**Scalar-chirality interaction of a half-filled Hubbard triangle**

**1. Model and conventions**

Three sites 1, 2, 3 lie counterclockwise around a triangle seen from +z. Each site has one orbital, and the triangle holds three electrons of charge −e, with e > 0. The Hamiltonian is H = T + D, where

D = U Σ_i n_i↑ n_i↓, U > 0,

T = −t12 (e^{iθ21} K21 + h.c.) − t23 (e^{iθ32} K32 + h.c.) − t31 (e^{iθ13} K13 + h.c.),

K_ij = Σ_σ c†_iσ c_jσ.

The operator K_ij moves an electron from site j to site i. The amplitudes t12, t23, t31 are real and small in magnitude compared with U. A magnetic field enters the hopping through the Peierls phases

θ_ij = −(e/ħ) ∫_j^i A·dl.

The phase collected by an electron on the path 1 → 2 → 3 → 1 is

Φ = θ21 + θ32 + θ13 = −eφ_B/ħ,

where φ_B is the magnetic flux through the triangle, positive for a field along +z. A change of gauge replaces θ_ij by θ_ij + α_i − α_j. The α's cancel in Φ, so Φ is gauge invariant.

The spin operators S_i are in units of ħ. The scalar chirality and the product of the amplitudes are written

χ = S1·(S2 × S3), τ = t12 t23 t31.

**2. Reduction to the spin space**

Let P project onto the eight states with one electron on each site, and let Q = 1 − P. Three electrons on three sites can form at most one doubly occupied site. Hence D = 0 on the states of P and D = U on all states of Q.

A single hop from a state of P empties one site and doubly occupies another. Therefore

PTP = 0, TP = QTP, PT = PTQ.

Write an eigenstate of H with energy E as p + q, with p in P and q in Q. The two projections of the eigenvalue equation are

E p = PT q,

(U − E + QTQ) q = −T p.

Eliminating q gives

E p = −PT (U − E + QTQ)⁻¹ TP p.

For the states that evolve from P, the first term of an expansion in 1/U shows that E is of order t²/U. The energy E inside the inverse then enters at order t⁴/U³. Through third order in the hopping,

(U − E + QTQ)⁻¹ → 1/U − QTQ/U²,

and, since the factors Q next to TP and PT may be dropped,

H_eff = −PT²P/U + PT³P/U².

The task is now to write PT²P and PT³P in terms of spins.

**3. Site matrices**

For each site define a 2 × 2 matrix in the spin indices, whose entries are operators:

(M_j)_{βα} = c†_jα c_jβ, (N_j)_{βα} = c_jβ c†_jα.

The definition S_j = ½ Σ c†_jα σ_αβ c_jβ and the condition of one electron on site j give

M_j = ½ + σ·S_j.

The anticommutation relation gives N_j = 1 − M_j, so

N_j = ½ − σ·S_j.

Entries belonging to different sites commute. The trace over the spin indices follows from the Pauli-matrix identities Tr σ^a = 0, Tr σ^a σ^b = 2δ_ab and Tr σ^a σ^b σ^c = 2iε_abc:

Tr[(σ·S_a)(σ·S_b)] = 2 S_a·S_b,

Tr[(σ·S_a)(σ·S_b)(σ·S_c)] = 2i S_a·(S_b × S_c),

for three different sites a, b, c.

**4. Second order**

Two hops return to P if the second undoes the occupation change of the first. For one bond,

K_ab K_ba = Σ c†_aσ c_bσ c†_bσ' c_aσ' = Tr(M_a N_b) = ½ − 2 S_a·S_b.

The opposite order K_ba K_ab has the same value. The two hops carry opposite phases, which cancel. Hence

PT²P = Σ_bonds t_ab² (1 − 4 S_a·S_b),

and the second-order Hamiltonian is

H2 = Σ_bonds J_ab (S_a·S_b − ¼), J_ab = 4t_ab²/U.

It contains no flux.

**5. Third order: the contributing hops**

Represent each hop by an arrow from its initial to its final site. To return to one electron per site, as many arrows must enter each site as leave it. Such a set of arrows decomposes into closed directed cycles. A cycle has length 2 or 3, because no arrow joins a site to itself. Three arrows therefore form one cycle of length 3, which runs around the triangle in one of two senses.

For the sense 1 → 2 → 3 → 1 the hops are K21, K32 and K13. Their amplitudes multiply to

(−t12)(−t23)(−t31) e^{iΦ} = −τ e^{iΦ}.

The three factors T can supply these hops in 3! = 6 orders, and all six are needed.

**6. Third order: the six orders**

In the first kind of order, neighbouring operators share a site:

K13 K32 K21 = Σ c†_1σ c_3σ c†_3σ' c_2σ' c†_2σ'' c_1σ''.

The operator c_1σ'' passes two pairs of operators of other sites and acquires no sign. The result is

K13 K32 K21 = Tr(M1 N3 N2).

Cyclic relabelling 1 → 2 → 3 → 1 gives two more:

K21 K13 K32 = Tr(M2 N1 N3),

K32 K21 K13 = Tr(M3 N2 N1).

The second kind begins with

K21 K32 K13 = Σ c†_2σ c_1σ c†_3σ' c_2σ' c†_1σ'' c_3σ''.

Moving c_2σ' next to c†_2σ takes two exchanges and leaves the sign unchanged. Moving c†_1σ'' past c†_3σ' takes one exchange and gives a minus sign. Thus

K21 K32 K13 = −Σ (c†_2σ c_2σ')(c_1σ c†_1σ'')(c†_3σ' c_3σ'') = −Tr(M2 N1 M3).

Cyclic relabelling gives

K32 K13 K21 = −Tr(M3 N2 M1),

K13 K21 K32 = −Tr(M1 N3 M2).

These equalities hold between states of P. Multiplying out the site matrices yields

Tr(M_a N_b N_c) = ¼ − S_a·S_b − S_a·S_c + S_b·S_c + 2i S_a·(S_b × S_c),

−Tr(M_a N_b M_c) = −¼ + S_a·S_b − S_a·S_c + S_b·S_c + 2i S_a·(S_b × S_c).

In all six traces the site order (a, b, c) is a cyclic permutation of (1, 3, 2), for which S_a·(S_b × S_c) = −χ. With Σ = S1·S2 + S2·S3 + S3·S1, the sums are

first kind: ¾ − Σ − 6iχ,

second kind: −¾ + Σ − 6iχ.

The constants and the scalar products cancel between the two kinds. The sum of all six orders is −12iχ.

**7. The chirality interaction**

The opposite sense of circulation supplies the Hermitian conjugate contribution. Since χ is Hermitian,

PT³P = −τ [e^{iΦ}(−12iχ) + e^{−iΦ}(12iχ)]

= 12iτχ (e^{iΦ} − e^{−iΦ})

= −24 τ sin Φ χ.

Division by U² gives the third-order Hamiltonian

**H3 = −(24 t12 t23 t31/U²) sin Φ S1·(S2 × S3).**

In terms of the magnetic flux, Φ = −eφ_B/ħ, this reads

H3 = κχ, κ = (24τ/U²) sin(eφ_B/ħ).

The sign thus belongs to the stated conventions for the hopping and the sense of Φ. Interchanging two site labels reverses both Φ and χ, and H3 is unchanged. At Φ = 0 the two senses of circulation cancel and H3 vanishes.

**8. The loop current**

The Heisenberg equation dn_i/dt = (i/ħ)[T, n_i] contains a separate term for each bond. The number of electrons passing from j to i per unit time is

(i t_ij/ħ)(e^{iθ_ij} K_ij − h.c.) = −(1/ħ) ∂T/∂θ_ij.

Multiplication by −e gives the charge current from j to i,

I_ij = (e/ħ) ∂T/∂θ_ij.

This operator moves one electron, so P I_ij P = 0. To find its action in the spin space, insert the component q from Section 2,

q = (−T/U + QT²/U²) p + higher orders.

For a state p + q, the terms of the expectation value through third order in the hopping are those of

−P(I_ij T + T I_ij)P/U + P(I_ij T² + T I_ij T + T² I_ij)P/U².

By the product rule this sum equals (e/ħ) ∂H_eff/∂θ_ij. Its second-order part vanishes because H2 has no phase. The normalization of p + q differs from that of p by a relative amount of order t²/U², so it does not alter the third-order term.

The Hamiltonian H3 depends on the three phases through their sum Φ. The current is therefore the same operator on the bonds 1 → 2, 2 → 3 and 3 → 1:

**I = (e/ħ) ∂H3/∂Φ = −(24 e t12 t23 t31/(ħU²)) cos Φ S1·(S2 × S3).**

Equivalently, I = −∂H3/∂φ_B, with positive current counterclockwise. At zero flux cos Φ = 1: the interaction vanishes there, while the current operator keeps the coefficient −24eτ/(ħU²).

**9. Eigenvalues of the chirality**

The operator P_ij = ½ + 2 S_i·S_j exchanges the spins of sites i and j. The product C = P12 P23 is a cyclic permutation, with C³ = 1 and C⁻¹ = P23 P12. The spin commutation relations give

[S1·S2, S2·S3] = −iχ,

and hence

C − C⁻¹ = 4[S1·S2, S2·S3] = −4iχ.

The eigenvalues of C are 1 and e^{±2πi/3}, so those of χ are 0 and ∓√3/4. The trace of C over the eight spin states is 2, because C leaves the two states with three equal spins in place and moves the others. The trace of C⁻¹ is also 2, so the two complex eigenvalues have equal multiplicity m. If the eigenvalue 1 has multiplicity m0, then m0 + 2m = 8 and m0 − m = 2. This gives m0 = 4 and m = 2.

The four states of total spin 3/2 are symmetric under permutations and have C = 1. They account for all zeros of χ. On the four states of total spin ½, χ has the eigenvalues ±√3/4.

**10. A triangle with two equal bonds**

Take t12 = t23 = t and t31 = t', with J = 4t²/U and J' = 4t'²/U. Consider the two states with total spin ½ and S^z = +½. In state a, spins 1 and 3 form a singlet. In state b, they form a triplet. Since S2·(S1 + S3) equals 0 in a and −1 in b, the energies from H2 are

E_a = −J' − J/2, E_b = −3J/2.

State a is odd and state b is even under the exchange of spins 1 and 3, while χ changes sign under it. The diagonal elements of χ therefore vanish in this basis. Its eigenvalues ±√3/4 fix the magnitude of the off-diagonal element as √3/4. Diagonalizing the resulting 2 × 2 matrix gives

E± = −J − J'/2 ± Δ/2,

Δ = √[(J − J')² + ¾κ²].

The Hellmann–Feynman theorem, applied to κ at fixed J and J' with Δ > 0, gives for the lower level

⟨χ⟩ = ∂E−/∂κ = −3κ/(8Δ).

Its loop current is

⟨I⟩ = −(24 e t² t'/(ħU²)) cos Φ ⟨χ⟩.

**11. Numerical illustration: three semiconductor quantum dots**

Consider a model of three gate-defined semiconductor quantum dots at the corners of a triangle, with one orbital per dot and three electrons. The assumed parameters are U = 4 meV, t = 0.1 meV on two bonds, t' = 0.09 meV on the third, and an enclosed area of 5000 nm². A field of 0.1 T points along +z. The Zeeman energy is taken with the same g-factor on all dots. It is then proportional to the total S^z, commutes with H, and shifts both levels of Section 10 equally.

The flux phase is eφ_B/ħ = 0.760 rad. The exchange constants are

J = 4t²/U = 0.0100 meV,

J' = 4t'²/U = 0.00810 meV.

The chirality coupling is

κ = (24t²t'/U²) sin(eφ_B/ħ) = 9.30 × 10⁻⁴ meV.

The level separation and the chirality of the lower level follow as

Δ = 0.00206 meV, ⟨χ⟩ = −0.169.

The resulting counterclockwise current is

⟨I⟩ = 4.03 × 10⁻¹¹ A.

Diagonalizing the Hubbard Hamiltonian H in the nine-state sector S^z = +½, with the same parameters, gives a separation of 0.00205 meV between its two lowest levels. The flux derivative of its lowest energy, taken as a central difference with a step of 0.01 rad in Φ to either side, gives a current of 3.97 × 10⁻¹¹ A. Both agree with the values from the spin Hamiltonian to within one twentieth.

The counterclockwise current rises from zero with the field, passes through a maximum and reverses its direction at 0.207 T, where cos Φ = 0; the results of the spin Hamiltonian and the Hubbard Hamiltonian nearly coincide. Plotted is the loop current of the lowest level against the field along +z, with U = 4 meV, t = 0.1 meV, t' = 0.09 meV and an area of 5000 nm² held fixed.

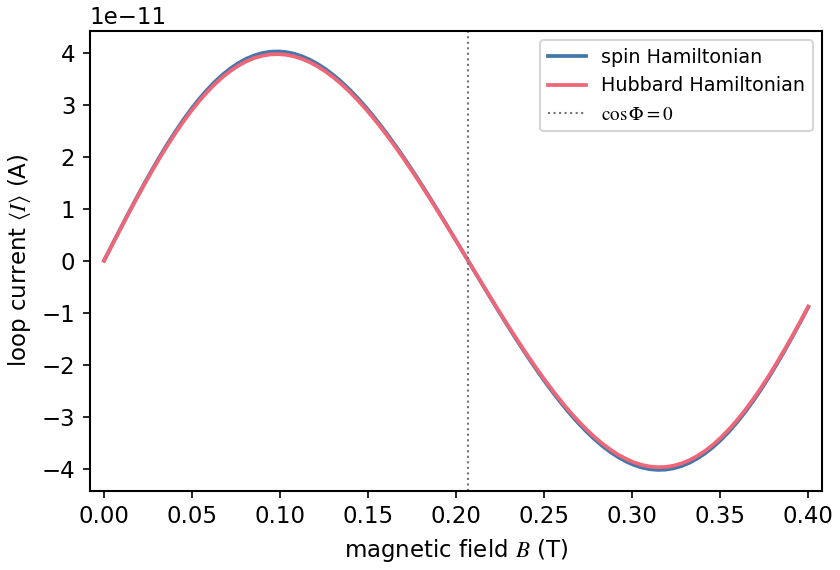

